# Unequal within-wafer variance and the effective group size $n_0$

A lot measured partly with 9 sites and partly with 49 sites per wafer gives an unbalanced one-way random model. Its analysis of variance uses an effective group size $n_0$ to turn mean squares into a wafer-to-wafer variance. This page examines one premise of that step: that the site errors have the same variance on every wafer. When it is dropped, $n_0$ keeps its value, but the error terms of the two mean squares need no longer cancel.

## Model and conventions

Wafer $i=1,\dots,a$ has $n_i\ge 2$ sites, and $N=\sum_i n_i$. The thickness at site $j$ of wafer $i$ is

$$y_{ij}=\mu+A_i+e_{ij}.$$

The premises are:

1. The wafer effects $A_i$ have mean zero and variance $\sigma_A^2$, and are uncorrelated with each other.
2. The site errors $e_{ij}$ have mean zero, and are uncorrelated with each other and with the $A_i$.
3. The counts $n_i$ are fixed before measurement, $a\ge2$, and $\mu$ is the same for all sites and both plans.
4. **Equal variance:** $\operatorname{Var}(e_{ij})=\sigma_E^2$ for every site of every wafer.

Premise 4 is the one under study. Normal distributions are not needed, because the page deals with expectations of quadratic forms.

With wafer means $\bar y_i$ and grand mean $\bar y=\sum_i n_i\bar y_i/N$, the mean squares are

$$\mathrm{MSA}=\frac{1}{a-1}\sum_i n_i(\bar y_i-\bar y)^2,\qquad
\mathrm{MSE}=\frac{1}{N-a}\sum_{i}\sum_j (y_{ij}-\bar y_i)^2 .$$

## The result with equal variances

Set $\mu=0$, which changes neither mean square. Then

$$\sum_i n_i(\bar y_i-\bar y)^2=\sum_i n_i\bar y_i^2-N\bar y^2 .$$

The wafer means are uncorrelated. With $v_i=\operatorname{Var}(\bar y_i)$, the variance of the grand mean is $\sum_i n_i^2v_i/N^2$, so

$$(a-1)\,E[\mathrm{MSA}]=\sum_i n_i\left(1-\frac{n_i}{N}\right)v_i. \tag{1}$$

Up to this point premise 4 has not been used. It enters through

$$v_i=\sigma_A^2+\frac{\sigma_E^2}{n_i}.$$

Inserting this in (1) and using $\sum_i(1-n_i/N)=a-1$ gives

$$E[\mathrm{MSA}]=\sigma_E^2+n_0\sigma_A^2,\qquad
n_0=\frac{1}{a-1}\left(N-\frac{\sum_i n_i^2}{N}\right). \tag{2}$$

To compare $n_0$ with the arithmetic mean $\bar n=N/a$, write $\sum_i n_i^2=N^2/a+\sum_i(n_i-\bar n)^2$. Then

$$n_0=\bar n-\frac{\sum_i(n_i-\bar n)^2}{N(a-1)}.$$

Hence $n_0\le\bar n$, with equality if and only if all $n_i$ are equal.

Premise 4 enters a second time through $E[\mathrm{MSE}]=\sigma_E^2$. The two uses together make

$$\hat\sigma_A^2=\frac{\mathrm{MSA}-\mathrm{MSE}}{n_0} \tag{3}$$

an unbiased estimator of $\sigma_A^2$.

## Dropping the premise

Let each site have its own error variance $\sigma_{ij}^2$, and keep premises 1 to 3. Define the mean site variance of wafer $i$,

$$s_i^2=\frac1{n_i}\sum_j\sigma_{ij}^2 .$$

The mean of the errors on wafer $i$ has variance $\sum_j\sigma_{ij}^2/n_i^2=s_i^2/n_i$. Therefore $v_i=\sigma_A^2+s_i^2/n_i$, and (1) becomes

$$E[\mathrm{MSA}]=n_0\sigma_A^2+V_A,\qquad
V_A=\sum_i u_i s_i^2,\quad u_i=\frac{1-n_i/N}{a-1}. \tag{4}$$

The coefficient of $\sigma_A^2$ is the same $n_0$ as before. For the within-wafer sum of squares,

$$E\sum_j(y_{ij}-\bar y_i)^2=\sum_j\sigma_{ij}^2-n_i\frac{s_i^2}{n_i}=(n_i-1)s_i^2,$$

so that

$$E[\mathrm{MSE}]=V_E=\sum_i w_i s_i^2,\qquad w_i=\frac{n_i-1}{N-a}. \tag{5}$$

Both sets of weights sum to one, but they run in opposite directions. The weight $u_i$ falls as $n_i$ grows, while $w_i$ rises. Per wafer, MSA therefore leans towards the error variance of sparsely measured wafers, and MSE towards that of densely measured ones.

### Two wafers as a check by hand

For $a=2$, equation (2) gives $n_0=2n_1n_2/N$, and (4) gives

$$V_A=\frac{n_2s_1^2+n_1s_2^2}{N}.$$

Each wafer's variance is weighted by the *other* wafer's site count. With one 9-site and one 49-site wafer, the 49-site variance has weight $9/58$ in MSA and $48/56$ in MSE. The subtraction in (3) then compares two different averages of the same two variances.

## The correction as a covariance

Expand the weights about the mean count:

$$u_i=\frac1a-\frac{n_i-\bar n}{N(a-1)},\qquad
w_i=\frac1a+\frac{n_i-\bar n}{N-a}.$$

Their difference is

$$u_i-w_i=-(n_i-\bar n)\left[\frac1{N(a-1)}+\frac1{N-a}\right]
=-\frac{a(N-1)}{N(a-1)(N-a)}(n_i-\bar n).$$

The bias $B=E[\hat\sigma_A^2]-\sigma_A^2=(V_A-V_E)/n_0$ follows:

$$B=-\frac{a(N-1)}{n_0N(N-a)}\,C,\qquad
C=\frac1{a-1}\sum_i(n_i-\bar n)(s_i^2-\overline{s^2}). \tag{6}$$

Here $\overline{s^2}$ is the plain average of the $s_i^2$ over wafers. Subtracting it does not change the sum, because $\sum_i(n_i-\bar n)=0$.

Three consequences can be read from (6):

- The bias is linear in the variances. The first-order correction is thus the whole correction under premises 1 to 3.
- Unequal variances alone do not produce a bias. For balanced data $C=0$, whatever the $s_i^2$ are.
- The sign is opposite to that of $C$. If densely measured wafers have the larger mean site variance, $\hat\sigma_A^2$ is too low on average.

## Two sampling plans

Let $p$ wafers have $m$ sites and mean site variance $s_m^2$, and let $q$ wafers have $k>m$ sites and mean site variance $s_k^2=s_m^2+\Delta$. Then $a=p+q$, $N=pm+qk$ and $k-\bar n=p(k-m)/a$, which gives

$$\sum_i(n_i-\bar n)s_i^2=\frac{pq(k-m)}{a}\Delta .$$

Since $n_0N(a-1)=N^2-pm^2-qk^2$, the bias is

$$B=-K\Delta,\qquad
K=\frac{(N-1)\,pq\,(k-m)}{(N-a)\,(N^2-pm^2-qk^2)}. \tag{7}$$

The number $K$ is fixed by the site and wafer counts. The difference $\Delta$ depends on the film and on where the plans place their sites.

### Why the plans can differ in variance

Consider a model film whose site variance grows with radius $r$,

$$\sigma^2(r)=\sigma_0^2\left[1+b\,\frac{r^2}{R^2}\right],$$

where $R$ is the radius of the outermost measured ring. The random errors still have mean zero at each radius, so this is a change of spread and not a systematic thickness profile.

The assumed layouts are:

- **49 sites:** the centre, 8 sites at $R/3$, 16 at $2R/3$ and 24 at $R$, equally spaced on each ring.
- **9 sites:** the centre and 8 equally spaced sites at $2R/3$, which coincide with every second site of that ring in the 49-site plan.

The plan averages of $r^2/R^2$ are

$$\frac{8\cdot 4/9}{9}=\frac{32}{81},\qquad
\frac{8\cdot1/9+16\cdot4/9+24}{49}=\frac{32}{49},$$

and therefore

$$\Delta=\sigma_0^2\,b\left(\frac{32}{49}-\frac{32}{81}\right). \tag{8}$$

For $b>0$ this is positive. The same film has a larger mean site variance under the 49-site plan, because that plan has a larger average $r^2$.

## Size of the correction in a mixed lot

Take a lot with 20 wafers on the 9-site plan and 5 wafers on the 49-site plan. The model parameters are an assumed centre standard deviation $\sigma_0$ of 0.5 nm, an assumed edge parameter $b$ of 3, and an assumed wafer-to-wafer standard deviation $\sigma_A$ of 0.2 nm. The numbers below belong to this model.

| Quantity | Value |
|---|---:|
| Total sites $N$ | 425 |
| Arithmetic mean $N/a$ | 17.00 |
| Effective group size $n_0$ | 16.37 |
| Mean site variance, 9 sites | 0.546 nm² |
| Mean site variance, 49 sites | 0.740 nm² |
| Total weight of the 49-site wafers in $V_A$ | 0.184 |
| Total weight of the 49-site wafers in $V_E$ | 0.600 |
| $V_A$ | 0.582 nm² |
| $V_E$ | 0.662 nm² |
| Bias $B$ | −0.00491 nm² |
| Relative bias $B/\sigma_A^2$ | -12.3 % |

For comparison, suppose the variances were equal and the difference of mean squares were divided by $N/a$ instead of $n_0$. The expected estimate would then be $\sigma_A^2n_0/\bar n$, a relative error of -3.7 %. In this model the unequal variances shift the estimate by more than that. Using the right $n_0$ does not protect against the larger of the two errors.

The bias $B$ does not depend on $\sigma_A$, so its relative size grows as the wafers become more alike. The expected estimate reaches zero when $\sigma_A^2=K\Delta$, which here means a $\sigma_A$ of 0.0701 nm. Below that value the expectation of $\hat\sigma_A^2$ is negative, although a variance cannot be.

### Dependence on the mix

Keep 25 wafers and the same film parameters, and change the number $q$ of 49-site wafers:

| $q$ | $N$ | $n_0$ | $N/a$ | $B/\sigma_A^2$ |
|---:|---:|---:|---:|---:|
| 1 | 265 | 10.36 | 10.60 | -7.8 % |
| 5 | 425 | 16.37 | 17.00 | -12.3 % |
| 12 | 705 | 27.61 | 28.20 | -6.7 % |
| 20 | 1025 | 40.74 | 41.00 | -2.0 % |

Among these four mixes, the one with five densely measured wafers has the largest bias in magnitude. There the 49-site wafers carry more than half of the weight in MSE, while the 9-site wafers carry more than half of the weight in MSA.

$q$ runs from 0 to 25 in the plot, with the total of 25 wafers, $\sigma_0$ = 0.5 nm, $b$ = 3 and $\sigma_A$ = 0.2 nm held fixed; the curves have meaning at whole numbers $q$. The bias from unequal variances is largest in magnitude near $q=4$ and vanishes at both ends, where all wafers follow one plan. For every mixed lot it exceeds the error made under equal variances by dividing by $N/a$ instead of $n_0$.

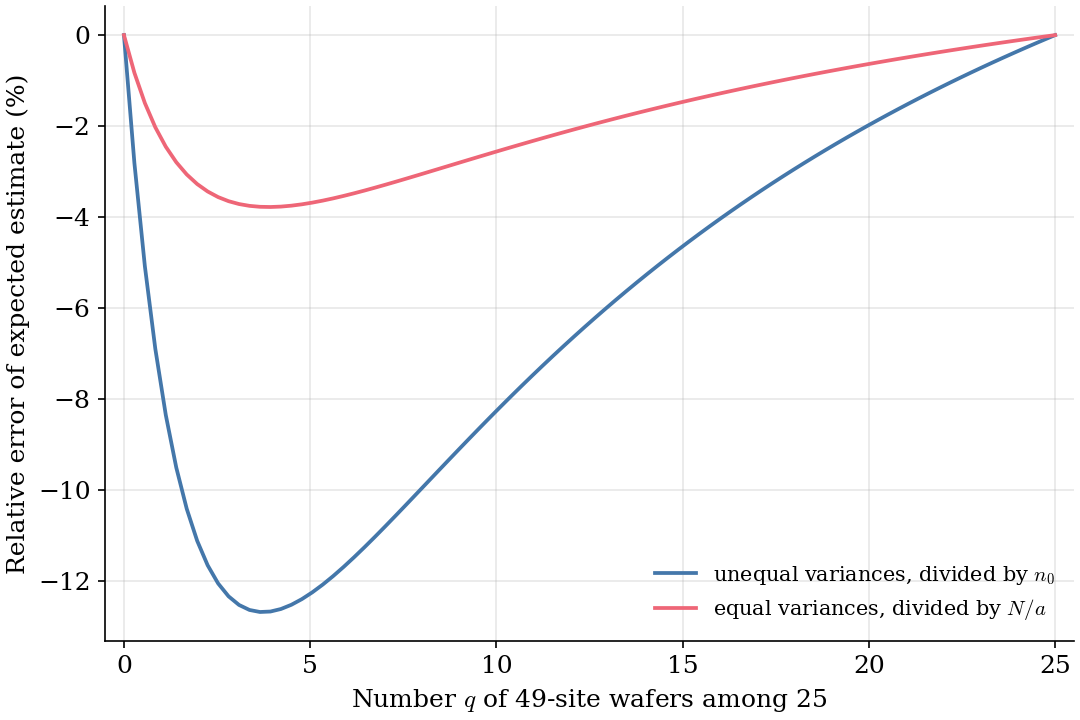

### How much variance difference is tolerable

Equation (7) can be turned round. If the relative bias may not exceed $t$ in magnitude, the variance difference must satisfy

$$|\Delta|\le\frac{t\,\sigma_A^2}{K}.$$

For the lot above and a tolerance $t$ of 5 %, the limit is 0.0788 nm². By (8) this corresponds to an edge parameter $b$ of 1.22. The model film has a $\Delta$ of 0.193 nm² and exceeds the limit.

### More wafers do not remove it

Let the number of wafers grow while the fraction $\varphi=q/a$ stays fixed. Then $\bar n=(1-\varphi)m+\varphi k$ is fixed too, and (7) tends to

$$K_\infty=\frac{\varphi(1-\varphi)(k-m)}{\bar n(\bar n-1)}. \tag{9}$$

For the mix of the lot above, $K$ is 0.0254 and $K_\infty$ is 0.0235. The limit is not zero, so the bias persists in a larger data set of the same composition. Averaging $\hat\sigma_A^2$ over many lots with the same layout and the same variances does not remove it either, since each lot has the same expectation.

## An estimator without the premise

The derivation also shows the repair. The sample variance of wafer $i$,

$$S_i^2=\frac1{n_i-1}\sum_j(y_{ij}-\bar y_i)^2,$$

has expectation $s_i^2$. Subtract these variances with the weights that occur in MSA:

$$\tilde\sigma_A^2=\frac1{n_0}\left[\mathrm{MSA}-\sum_i u_iS_i^2\right]. \tag{10}$$

By (4), $E[\tilde\sigma_A^2]=\sigma_A^2$ under premises 1 to 3. For balanced data $u_i=w_i=1/a$, and (10) reduces to (3).

With two plans, the $S_i^2$ can first be averaged within each plan, because all wafers of one plan share the same $u_i$. The recipe is:

1. Compute MSA from all wafers and all sites.
2. Average $S_i^2$ over the 9-site wafers, and separately over the 49-site wafers.
3. Combine the two averages with the total weights $p(1-m/N)/(a-1)$ and $q(1-k/N)/(a-1)$.
4. Subtract the result from MSA and divide by $n_0$.

**Worked example.** For the lot above, take made-up readings: MSA is 1.30 nm², and the average $S_i^2$ is 0.55 nm² on the 9-site wafers and 0.74 nm² on the 49-site wafers.

- The usual estimator (3) subtracts an MSE of 0.664 nm² and returns 0.0388 nm².
- The estimator (10) subtracts 0.585 nm² and returns 0.0437 nm².

Both use the same $n_0$ and the same data. They differ in how the two within-wafer variances are averaged.

A second route is to keep, on each 49-site wafer, the nine sites that it shares with the 9-site plan. The data are then balanced with $n_0=9$, so $C=0$ and (3) is unbiased. The price is that the other 40 sites of each such wafer no longer contribute.

## Summary

- Equal site variance enters twice: in the error part of $E[\mathrm{MSA}]$ and in $E[\mathrm{MSE}]$. It does not enter the coefficient $n_0$.
- Without it, $\hat\sigma_A^2$ has the bias (6), proportional to minus the covariance between site count and mean site variance.
- For two plans the bias is $-K\Delta$, with $K$ fixed by the counts and $\Delta$ by the film and the site positions.
- Weighting the within-wafer variances as in (10) removes the bias and leaves $n_0$ unchanged.